**Student:** A polaron's ground-state energy can be bounded with a trial action that has two adjustable numbers. Now you want a whole function. What are we claiming?

**Lecturer:** First the model. An electron in an isotropic parabolic band couples linearly to one dispersionless longitudinal optical mode in a continuum. Energies are in $\hbar\omega$, times in $1/\omega$, lengths in $\sqrt{\hbar/m\omega}$, with $m$ the band mass:
$$H=\tfrac12p^2+\sum_k a_k^\dagger a_k+\sum_k\left(V_ka_ke^{i\mathbf k\cdot\mathbf x}+\text{h.c.}\right),\qquad |V_k|^2=\frac{2\sqrt2\,\pi\alpha}{\Omega k^2}.$$
$\Omega$ is the volume, and $E_0$ is the lowest energy, counted from the band edge with the phonon zero-point energy removed. The claim is
$$E_0\le\frac{3}{2\pi}\int_0^\infty\left(\ln A+\frac1A-1\right)dE-\frac{\alpha}{\sqrt\pi}\int_0^\infty\frac{e^{-s}}{\mu(s)}ds,\tag{1}$$
$$\mu^2(s)=\frac4\pi\int_0^\infty\frac{\sin^2(Es/2)}{E^2A(E)}dE,\tag{2}$$
$$A(E)=1+M(E),\qquad M(E)=\frac{4\alpha}{3\sqrt\pi E^2}\int_0^\infty\frac{e^{-s}\sin^2(Es/2)}{\mu^3(s)}ds.\tag{3}$$
For small $\alpha$ the right side of (1) becomes $-\alpha-\left(\frac1{12}-\frac2{9\pi}\right)\alpha^2$, whose second coefficient is 0.0126.

**Student:** Where did the phonons go?

**Lecturer:** They are harmonic and linearly coupled, so they integrate out. In imaginary time the electron path acquires the weight $e^{-W}$. Since $\sum_k|V_k|^2e^{i\mathbf k\cdot\mathbf r}=\alpha/(\sqrt2\,r)$,
$$W=-\frac{\alpha}{\sqrt2}\int_0^Tdt\int_0^tdt'\,\frac{e^{-(t-t')}}{|\mathbf x(t)-\mathbf x(t')|}.\tag{4}$$

## First route: Gaussian paths in frequency

**Lecturer:** Take closed paths of period $T$ in a large box. As $T\to\infty$ the periodic phonon kernel tends to the one in (4), and $-T^{-1}\ln Z$ tends to $E_0$. The full action is $S=\frac12\int\dot{\mathbf x}^2dt+W$. The trial action has a memory kernel $f$:
$$S_{\rm tr}=\frac12\int\dot{\mathbf x}^2dt+\frac12\iint f(|t-t'|)\,|\mathbf x(t)-\mathbf x(t')|^2dt\,dt'.$$
With $\mathbf x(t)=T^{-1/2}\sum_n\mathbf x_ne^{iE_nt}$ and $E_n=2\pi n/T$ it is diagonal:
$$S_{\rm tr}=\frac12\sum_nE_n^2A(E_n)|\mathbf x_n|^2,\qquad A(E)=1+\frac8{E^2}\int_0^\infty f(s)\sin^2\frac{Es}2ds.$$

**Student:** The wrong action gives the wrong energy. Why a bound?

**Lecturer:** Jensen's inequality for the convex exponential gives
$$Z=Z_{\rm tr}\left\langle e^{-(S-S_{\rm tr})}\right\rangle_{\rm tr}\ge Z_{\rm tr}\,e^{-\langle S-S_{\rm tr}\rangle_{\rm tr}}.$$
So $E_0$ is at most the limit of $T^{-1}\left[-\ln Z_{\rm tr}+\langle S-S_{\rm tr}\rangle_{\rm tr}\right]$. There are three pieces.

1. Relative to free paths, each mode $n\ne0$ contributes $A(E_n)^{-3/2}$ to $Z_{\rm tr}$. With the side of the box taken proportional to $T$, the free factor $\Omega/(2\pi T)^{3/2}$ varies as a power of $T$ at large $T$, so its logarithm divided by $T$ tends to zero. Mode spacing $2\pi/T$ leaves $\frac3{2\pi}\int_0^\infty\ln A\,dE$.
2. Each Cartesian component has $\langle|x_n|^2\rangle=1/(E_n^2A)$. The free part of $S$ minus $S_{\rm tr}$ gives $\frac3{2\pi}\int_0^\infty(1/A-1)dE$.
3. A component of $\mathbf x(t+s)-\mathbf x(t)$ is Gaussian with variance $\mu^2(s)$ from (2). In three dimensions $\langle1/r\rangle=\sqrt{2/\pi}/\mu$, so (4) gives $-\frac\alpha{\sqrt\pi}\int_0^\infty e^{-s}/\mu\,ds$.

Their sum is (1), valid for every admissible $A$.

**Student:** And the best one?

**Lecturer:** Vary $A$ at one frequency. The first integrand in (1) changes by $(A-1)\delta A/A^2$. From (2), $\delta\mu^2=-\frac4\pi\int_0^\infty\sin^2(Es/2)\,\delta A/(E^2A^2)\,dE$. Hence
$$\frac{\delta(\text{bound})}{\delta A(E)}=\frac3{2\pi}\,\frac{A-1-M}{A^2}.$$
Setting it to zero gives (3). Comparison with the definition of $A$ identifies the kernel, $f(s)=\alpha e^{-s}/(6\sqrt\pi\,\mu^3(s))$.

**Student:** Zero slope isn't a minimum.

**Lecturer:** Correct. A minimum inside the admissible set must satisfy (3). If (3) has several solutions, compare their values. The inequality (1) holds at each of them.

**Student:** Then show me the weak limit.

**Lecturer:** At zeroth order $\mu^2=s$, so to first order $A=1+\alpha a(E)$. Define $R_p=\operatorname{Re}\sqrt{p+iE}$. Differentiating with respect to $E$, and noting that both sides vanish at $E=0$, confirms
$$\int_0^\infty e^{-ps}\sin^2\frac{Es}2\,\frac{ds}{s^{3/2}}=\sqrt\pi\,(R_p-\sqrt p).\tag{5}$$
Squaring $\sqrt{p+iE}$ gives $R_p^2(R_p^2-p)=E^2/4$, so
$$\frac{R_p-\sqrt p}{E^2}=\frac1{4R_p^2(R_p+\sqrt p)},\qquad a=\frac1{3R_1^2(R_1+1)}.$$
In (1) the first integral contributes $+\frac{3\alpha^2}{4\pi}\int a^2dE$. The interaction contributes $-\alpha$ and, through $\delta\mu^2$, $-\frac{3\alpha^2}{2\pi}\int a^2dE$. The sum is $-\alpha-\frac{3\alpha^2}{4\pi}\int_0^\infty a^2dE$.

Put $R_1=1/\cos\theta$ and $c=\cos\theta$. Then $dE=2(2-c^2)c^{-3}d\theta$ and
$$\int_0^\infty a^2dE=\frac29\int_0^{\pi/2}\frac{c^3(2-c^2)}{(1+c)^2}d\theta=\frac29\left(\frac\pi2-\frac43\right),$$
because the integrand equals $-c^3+2c^2-c+c/(1+c)^2$. Multiplication by $3/(4\pi)$ gives $\frac1{12}-\frac2{9\pi}$.

## Second route: a steered random walk

**Student:** If you now rename the Gaussian and use Jensen again, I won't count it as independent.

**Lecturer:** No trial action, no determinant, no Jensen. Start from open free paths, which are Brownian. Their mean of $e^{-W}$ is the matrix element of $e^{-TH}$ in the state with electron momentum zero and no phonons, so
$$\langle e^{-W}\rangle_{\rm free}\le e^{-E_0T}.$$
Let $\Phi_t=-\ln\langle e^{-W}\,|\,\text{path up to }t\rangle_{\rm free}$. The martingale representation theorem and Itô's rule give, for some vector $\mathbf z$ fixed by the past,
$$d\Phi=\mathbf z\cdot d\mathbf x+\tfrac12\mathbf z^2dt.$$
Now steer the walk: $d\mathbf x=\mathbf u\,dt+d\mathbf B$, where $\mathbf B$ is Brownian and $\mathbf u$ depends on the past. At the end $\Phi_T=W$. Averaging over steered paths and completing the square,
$$-\ln\langle e^{-W}\rangle_{\rm free}=\left\langle W+\frac12\int_0^T\mathbf u^2dt\right\rangle-\frac12\left\langle\int_0^T|\mathbf u+\mathbf z|^2dt\right\rangle.$$
Dropping the last term gives an upper bound on $E_0T$.

**Student:** $1/r$ is unbounded. Are those averages safe?

**Lecturer:** Cap $1/r$ at a finite height first. Then $W$ is bounded for finite $T$ and the step holds. Raising the cap, monotone convergence carries the inequality over.

Choose a linear steering rule that remembers past noise:
$$\mathbf u(t)=\int_0^tg(t-t')\,d\mathbf B(t'),\qquad h(E)=1+\int_0^\infty g(t)e^{iEt}dt.$$
This Volterra relation can be inverted, so $\mathbf u$ is fixed by the past path. At long times the velocity spectrum is $|h|^2$. Define $A=1/|h|^2$; the variance of a displacement component is then (2). The bound per unit time is
$$E_0\le\frac32\int_0^\infty g^2dt-\frac\alpha{\sqrt\pi}\int_0^\infty\frac{e^{-s}}{\mu(s)}ds.\tag{6}$$

**Student:** The first term doesn't look like your logarithm.

**Lecturer:** It will, at the optimum. Vary $g$, writing $\delta h$ for the change of $h$. By Parseval's theorem the change of (6) is
$$3\int_{-\infty}^\infty\frac{dE}{2\pi}\operatorname{Re}\left\{\left[h-1+Mh\right]^*\delta h\right\}.$$
It must vanish for every response confined to $t>0$. So the bracket is the transform $n(E)$ of a function confined to $t<0$:
$$(1+M)h=1+n\quad\Rightarrow\quad(1+M)|h|^2-1=(1+n)h^*-1.$$
The left side is real and even in $E$, so its time function is even. The right side is a transform confined to $t<0$. An even function confined to $t<0$ vanishes. Hence $(1+M)|h|^2=1$, which is (3).

The same step gives $(1+n)h^*=1$. Both factors are analytic in the lower half-plane, so $h^*$ has no zero there and $h$ has none in the upper half-plane. Therefore $\ln h-(h-1)$ is analytic in the upper half-plane. For a response with $h-1=O(1/E)$ it falls as $1/E^2$, and closing the contour gives
$$\int_{-\infty}^\infty\left[\ln h-(h-1)\right]dE=0\quad\Rightarrow\quad\int_{-\infty}^\infty\ln A\,dE=-2\int_{-\infty}^\infty\operatorname{Re}(h-1)\,dE.$$
Since $|h-1|^2=|h|^2-1-2\operatorname{Re}(h-1)$,
$$\frac32\int_0^\infty g^2dt=\frac3{2\pi}\int_0^\infty|h-1|^2dE=\frac3{2\pi}\int_0^\infty\left(\frac1A-1+\ln A\right)dE.$$
So (6) becomes (1).

**Student:** And you'll borrow the weak limit from the first route?

**Lecturer:** No, this one can be done in time. Let $\alpha m(t)$ be the time function of $M$ at $\mu^2=s$. Because $4\sin^2(Es/2)/E^2$ is the transform of a triangle of height $s$ on $|t|<s$,
$$m(t)=\frac1{3\sqrt\pi}\int_t^\infty e^{-s}\,\frac{s-t}{s^{3/2}}ds\qquad(t>0).$$
To order $\alpha^2$, (6) reads $-\alpha+\frac32\int g^2dt+3\alpha\int mg\,dt$. Its minimum is at $g=-\alpha m$, with value $-\alpha-\frac32\alpha^2\int_0^\infty m^2dt$. Do the $t$ integral first, then set the ratio of the two remaining times to $x^2$:
$$\int_0^\infty m^2dt=\frac2{9\pi}\int_0^1\frac{x^2-x^4/3}{(1+x^2)^2}dx=\frac2{9\pi}\left(\frac\pi4-\frac23\right).$$
Multiplying by $3/2$ gives $\frac1{12}-\frac2{9\pi}$ again.

## Against the two-parameter kernel

**Student:** Does the extra freedom buy anything at a coupling that isn't small?

**Lecturer:** Take a model polar memory oxide, treated as bulk. Assume a high-frequency dielectric constant $\varepsilon_\infty$ of 4, a static one $\varepsilon_s$ of 20, a band mass of 1 free-electron mass and a phonon energy $\hbar\omega$ of 50 meV. Then
$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac m{2\hbar\omega}}$$
is 3.30. The two-parameter kernel is $A=(E^2+v^2)/(E^2+w^2)$, for which (1) has
$$\frac{3(v-w)^2}{4v}\quad\text{as its first term, and}\quad\mu^2=\frac{w^2}{v^2}s+\frac{v^2-w^2}{v^3}\left(1-e^{-vs}\right).$$
A numerical search over both parameters, started from $w$ = 2.4 and $w$ = 2.6, gives $v$ = 3.5, $w$ = 2.5 and a bound of -3.4641 $\hbar\omega$.

**Student:** Now you must solve (2) and (3) together.

**Lecturer:** A ceiling on the best value suffices. The function $1/\mu$ is convex in $\mu^2$, so it lies above its tangent at any positive guess $\mu_*^2(s)$:
$$-\frac1\mu\le-\frac3{2\mu_*}+\frac{\mu^2}{2\mu_*^3}.$$
Insert this in (1) and choose $A_*=1+M$ with $\mu_*$ inside $M$. By (2), the term linear in $\mu^2$ becomes $\frac3{2\pi}\int(1-1/A_*)dE$ and cancels part of (1):
$$E_0\le\frac3{2\pi}\int_0^\infty\ln A_*\,dE-\frac{3\alpha}{2\sqrt\pi}\int_0^\infty\frac{e^{-s}}{\mu_*}ds.\tag{7}$$
The best kernel's bound lies at or below this value. Guess $\mu_*^{-3}=s^{-3/2}\left[b-(b-1)e^{-s}\right]$ with $b\ge1$. Equation (5) then gives
$$A_*=1+\frac\alpha3\left[\frac b{R_1^2(R_1+1)}-\frac{b-1}{R_2^2(R_2+\sqrt2)}\right].$$
A search over $b$ gives $b$ = 2.4 and a bound of -3.4672 $\hbar\omega$.

**Student:** One number beats two?

**Lecturer:** At this coupling, yes. The best kernel lowers the two-parameter bound by at least 0.15 meV.

The curve dips below the horizontal line around its minimum and rises above it on both sides. It is the right side of (7) as a function of $b$, at $\alpha$ = 3.30; the line is the two-parameter bound with $v$ and $w$ already at their best values.

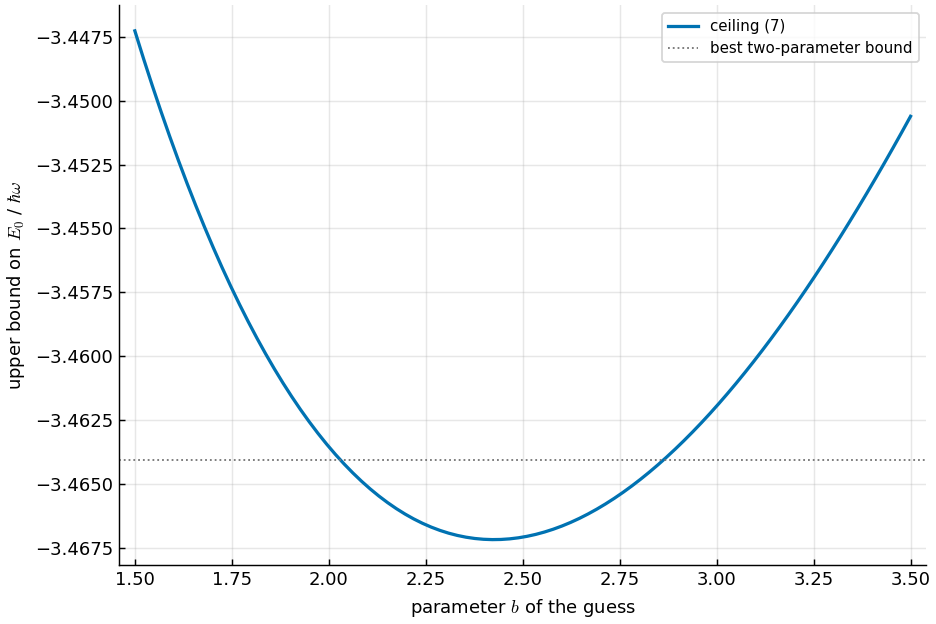

## What each route assumes

**Student:** So what do I have to accept for each?

**Lecturer:** Both need the model stated at the start, zero temperature, and isotropic Gaussian trial paths. Their increments are stationary at all times in the first route and in the limit of long times in the second. Neither derivation of (1) to (3) needs small $\alpha$; the weak limit adds an expansion in $\alpha$.

- **First route:** closed paths in a large box, a positive even $A$ for which the integrals in (1) converge, and Jensen's inequality. It allows $A$ to vary freely at each frequency.
- **Second route:** Brownian paths, the martingale representation theorem, and a square-integrable response $g$ that acts after its cause. Its logarithmic form also uses $h-1=O(1/E)$ in the upper half-plane.

**Student:** And the term each one throws away?

**Lecturer:** The first discards the Jensen gap. The second discards $\frac12\langle\int|\mathbf u+\mathbf z|^2dt\rangle$, which vanishes when the steering is $\mathbf u=-\mathbf z$. A linear rule $\mathbf u$ attains the bound per unit time if that mean square, divided by $T$, tends to zero.